# Chlorine removed from silicon by a Gaussian electron beam

## Problem

A chlorinated silicon surface is exposed to a fixed electron beam of energy 500 eV at normal incidence. The beam current is $I$ = 10⁻⁹ A and the dwell time is $t$ = 0.05 s. The fluence, meaning electrons per unit area, has a Gaussian profile with standard deviation $s$ = 50 nm along each of the two surface axes.

The chlorine layer is a model layer. Its initial density is assumed to be $N$ = 7 × 10¹⁴ cm⁻², and its desorption cross section at this beam energy is assumed to be $S$ = 10⁻¹⁷ cm² per incident electron. Chlorine is neither resupplied nor mobile on the surface, and atoms that have left do not return. In parts 1 to 4 the layer is unbounded.

1. Find the peak fluence $D$ and the dimensionless peak dose $x=SD$.
2. Find the mean number $M$ of chlorine atoms removed, the equivalent cleared area $M/N$, and the beam energy supplied per removed atom.
3. Find the area in which at most a fraction 0.1 of the chlorine remains.
4. Find the dwell time that doubles $M$ at the same current.
5. Repeat the counts of parts 2 and 4 for chlorine that covers a disc of radius $R$ = 200 nm, centred on the beam.

## Solution, as comments on each step

### Comment 1. What "standard deviation" fixes

With $r$ the distance from the beam axis, the fluence is

$$F(r)=D\,e^{-r^2/(2s^2)} .$$

The factor 2 in the exponent belongs to the definition of $s$. Integration over the plane gives the number of electrons:

$$N_e=\int_0^\infty 2\pi r\,F(r)\,dr=2\pi s^2D .$$

Since $N_e=It/e$, with $e$ the elementary charge, the peak fluence is $D=It/(2\pi s^2e)$.

The electron number is $N_e$ = (10⁻⁹ A)(0.05 s)/(1.602 × 10⁻¹⁹ C) = 3.12 × 10⁸.

The beam area is $2\pi s^2$ = 2π(50 nm)² = 1.57 × 10⁴ nm² = 1.57 × 10⁻¹⁰ cm².

Hence $D$ = 3.12 × 10⁸/(1.57 × 10⁻¹⁰ cm²) = **1.99 × 10¹⁸ cm⁻²**, and $x=SD$ = (10⁻¹⁷ cm²)(1.99 × 10¹⁸ cm⁻²) = **19.9**.

### Comment 2. Why the local law is exponential

Let $n$ be the density of chlorine still present after local fluence $F$. Each remaining atom is removed with probability $S\,dF$ during the increment $dF$, independently of its neighbours. Events caused by secondary electrons are counted in $S$ and assigned to the landing point of the primary electron. Then

$$\frac{dn}{dF}=-Sn,\qquad n(F)=N e^{-SF}.$$

The removed density is $N(1-e^{-SF})$. It depends on the fluence and not on the current and time separately, because $S$ is taken as independent of the current density.

### Comment 3. The substitution that removes the radius

The removed number is

$$M=2\pi N\int_0^\infty\left[1-\exp\!\left(-x e^{-r^2/(2s^2)}\right)\right]r\,dr .$$

Take the local dose $u=x e^{-r^2/(2s^2)}$ as the new variable. Differentiation gives $du=-(r/s^2)\,u\,dr$, so $r\,dr=-s^2\,du/u$. The axis $r=0$ maps to $u=x$, and $r\to\infty$ maps to $u=0$. The minus sign reverses the limits:

$$M=2\pi s^2N\,\mathrm{Ein}(x),\qquad \mathrm{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du .$$

The integrand tends to 1 at $u=0$, so the integral converges there. The two pieces $1/u$ and $e^{-u}/u$ each diverge at that end and must stay together until the range has been split.

### Comment 4. Where Euler's constant comes from

Split the range at $u=1$ and define $E_1(x)=\int_x^\infty e^{-u}\,du/u$ for $x>0$. Then

$$\mathrm{Ein}(x)=\ln x+E_1(x)+\left[\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du\right].$$

Integrate each term in the bracket by parts, with $1/u$ as the derivative of $\ln u$. The boundary terms vanish: $(1-e^{-u})\ln u\to0$ as $u\to0$, $e^{-u}\ln u\to0$ as $u\to\infty$, and $\ln 1=0$. The bracket becomes

$$-\int_0^\infty e^{-u}\ln u\,du=-\Gamma'(1)=\gamma ,$$

where $\gamma$ = 0.5772 is Euler's constant. The working formula is therefore

$$\boxed{M=2\pi s^2N\left[\ln(SD)+\gamma+E_1(SD)\right]}$$

For the present dose, $\mathrm{Ein}(x)$ = 2.99 + 0.577 + 1.13 × 10⁻¹⁰ = 3.566.

The removed number is $M$ = (1.57 × 10⁻¹⁰ cm²)(7 × 10¹⁴ cm⁻²)(3.566) = **3.92 × 10⁵ atoms**.

The equivalent cleared area is $M/N$ = (1.57 × 10⁴ nm²)(3.566) = **5.60 × 10⁴ nm²**.

The beam supplies (500 eV)(3.12 × 10⁸)/(3.92 × 10⁵) = **3.98 × 10⁵ eV per removed atom**. This is incident energy divided by removals, not a bond energy.

### Comment 5. What "large dose" means

For $u>x$ one has $1/u<1/x$. Therefore

$$0<E_1(x)<\frac1x\int_x^\infty e^{-u}\,du=\frac{e^{-x}}x .$$

Here the upper bound is 1.18 × 10⁻¹⁰. As $x$ grows, the bracket in the boxed formula approaches $\ln x+\gamma$. A doubling of the dose then adds the area $2\pi s^2\ln2$ = 1.09 × 10⁴ nm², whatever the area already cleared.

The opposite limit is linear. Since $(1-e^{-u})/u\to1$ as $u\to0$, $\mathrm{Ein}(x)/x\to1$ and $M/(NSN_e)\to1$. At any positive dose $1-e^{-u}<u$, so $M<NSN_e$. Extending the linear law to the present exposure would give 2.18 × 10⁶ atoms instead of 3.92 × 10⁵.

The yield of the next electron shows where the difference goes. With $x=SN_e/(2\pi s^2)$,

$$\frac{dM}{dN_e}=NS\,\frac{1-e^{-x}}{x}.$$

It starts at $NS$ = 0.00700 atoms per electron and has fallen to 3.52 × 10⁻⁴ at the end of the exposure. Most of the later electrons land where little chlorine remains.

### Comment 6. "Cleared area" has two meanings

The area $M/N$ counts partly cleared places by their removed fraction. Part 3 asks for a contour instead. The remaining fraction is at most $\theta$ where $SF(r)\ge\ln(1/\theta)$. For $x>\ln(1/\theta)$ this region is a disc with radius $r_\theta$ and area $A_\theta$:

$$r_\theta^2=2s^2\ln\frac{x}{\ln(1/\theta)},\qquad A_\theta=2\pi s^2\ln\frac{x}{\ln(1/\theta)} .$$

For $\theta$ = 0.1, $r_\theta$ = 104 nm and $A_\theta$ = (1.57 × 10⁴ nm²) ln(19.9/2.30) = **3.39 × 10⁴ nm²**.

Both areas have the slope $2\pi s^2$ against $\ln x$ at large dose, but their offsets differ. They coincide when $\ln(1/\theta)=e^{-\gamma-E_1(x)}$. At large dose the equivalent area is thus bounded by the contour on which the fraction $\exp(-e^{-\gamma})$ = 0.570 remains.

### Comment 7. The edge narrows while the area grows

Take two contours with remaining fractions $\theta_1<\theta_2$. The difference of their squared radii is independent of dose, so their separation is

$$r_{\theta_2}-r_{\theta_1}=\frac{2s^2}{r_{\theta_1}+r_{\theta_2}}\ln\frac{\ln(1/\theta_1)}{\ln(1/\theta_2)} .$$

Both radii in the denominator increase with dose, so the separation decreases. Between the fractions 0.1 and 0.9 it is 58.1 nm after the stated exposure.

### Comment 8. The logarithm belongs to the Gaussian tail

A contour of fixed local dose $c<x$ encloses an area set by inverting the beam profile. For a Gaussian, the inverse is $r^2=2s^2\ln(x/c)$. For a profile $F=D(1+r^2/b^2)^{-p}$, with $b>0$ and $p>1$, it is instead

$$r^2=b^2\left[(x/c)^{1/p}-1\right].$$

That area grows as a power of dose. First-order desorption alone therefore does not produce the logarithm.

### Comment 9. Doubling the removal multiplies the dose by a dose

Let $x_2$ be the dose that doubles $M$. The condition $\mathrm{Ein}(x_2)=2\,\mathrm{Ein}(x)$ reads

$$\ln x_2=2\ln x+\gamma+2E_1(x)-E_1(x_2).$$

Because $E_1$ is positive and decreasing, the last two terms together lie between 0 and $2E_1(x)$, which is below $2e^{-x}/x$ = 2.37 × 10⁻¹⁰. Dropping them gives

$$x_2=e^{\gamma}x^2,\qquad \frac{t_2}{t}=\frac{x_2}{x}=e^\gamma x .$$

The required factor is (1.78)(19.9) = 35.4. The new dwell time is $t_2$ = (35.4)(0.05 s) = **1.77 s**.

### Comment 10. A finite chlorine patch ends the growth

For a disc of radius $R$, the radial integral stops at $R$, and the lower limit in $u$ becomes $u_R=x e^{-R^2/(2s^2)}$. The count is

$$M_R=2\pi s^2N\left[\mathrm{Ein}(x)-\mathrm{Ein}(u_R)\right].$$

When $u_R$ is also large, the difference tends to $\ln(x/u_R)=R^2/(2s^2)$. Then $M_R\to\pi R^2N$, the whole chlorine content of the disc.

The disc initially holds π(2.00 × 10⁻⁵ cm)²(7 × 10¹⁴ cm⁻²) = 8.80 × 10⁵ atoms. The two exposures give:

| Dwell time (s) | $u_R$ | Removed, unbounded layer | Removed, disc |
|---|---|---|---|
| 0.05 | 0.00666 | 3.92 × 10⁵ | **3.91 × 10⁵** |
| 1.77 | 0.236 | 7.84 × 10⁵ | **7.60 × 10⁵** |

The longer exposure doubles the removal from the unbounded layer. On the disc it multiplies the removal by 1.94, which is less than 2 because the part of the unbounded layer's removal that comes from outside the disc more than doubles.

The number of chlorine atoms removed is plotted against the dwell time, on a logarithmic time axis, for the unbounded layer and for the disc of radius $R$ = 200 nm; the beam current of 10⁻⁹ A, $s$ = 50 nm, $N$ = 7 × 10¹⁴ cm⁻² and $S$ = 10⁻¹⁷ cm² are held fixed. The two curves nearly coincide at the stated dwell time and have separated visibly at $t_2$. At longer times the unbounded layer follows the straight line of the logarithmic law, while the disc levels off at its initial content of 8.80 × 10⁵ atoms.

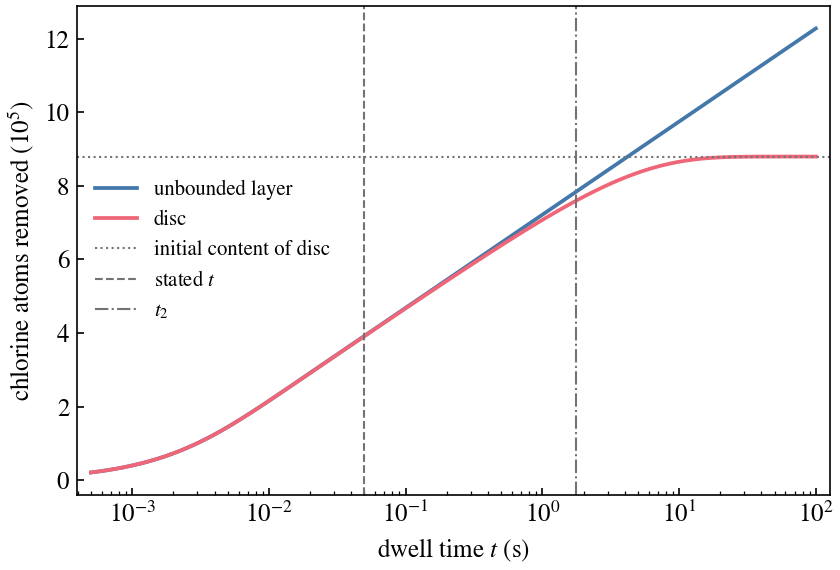

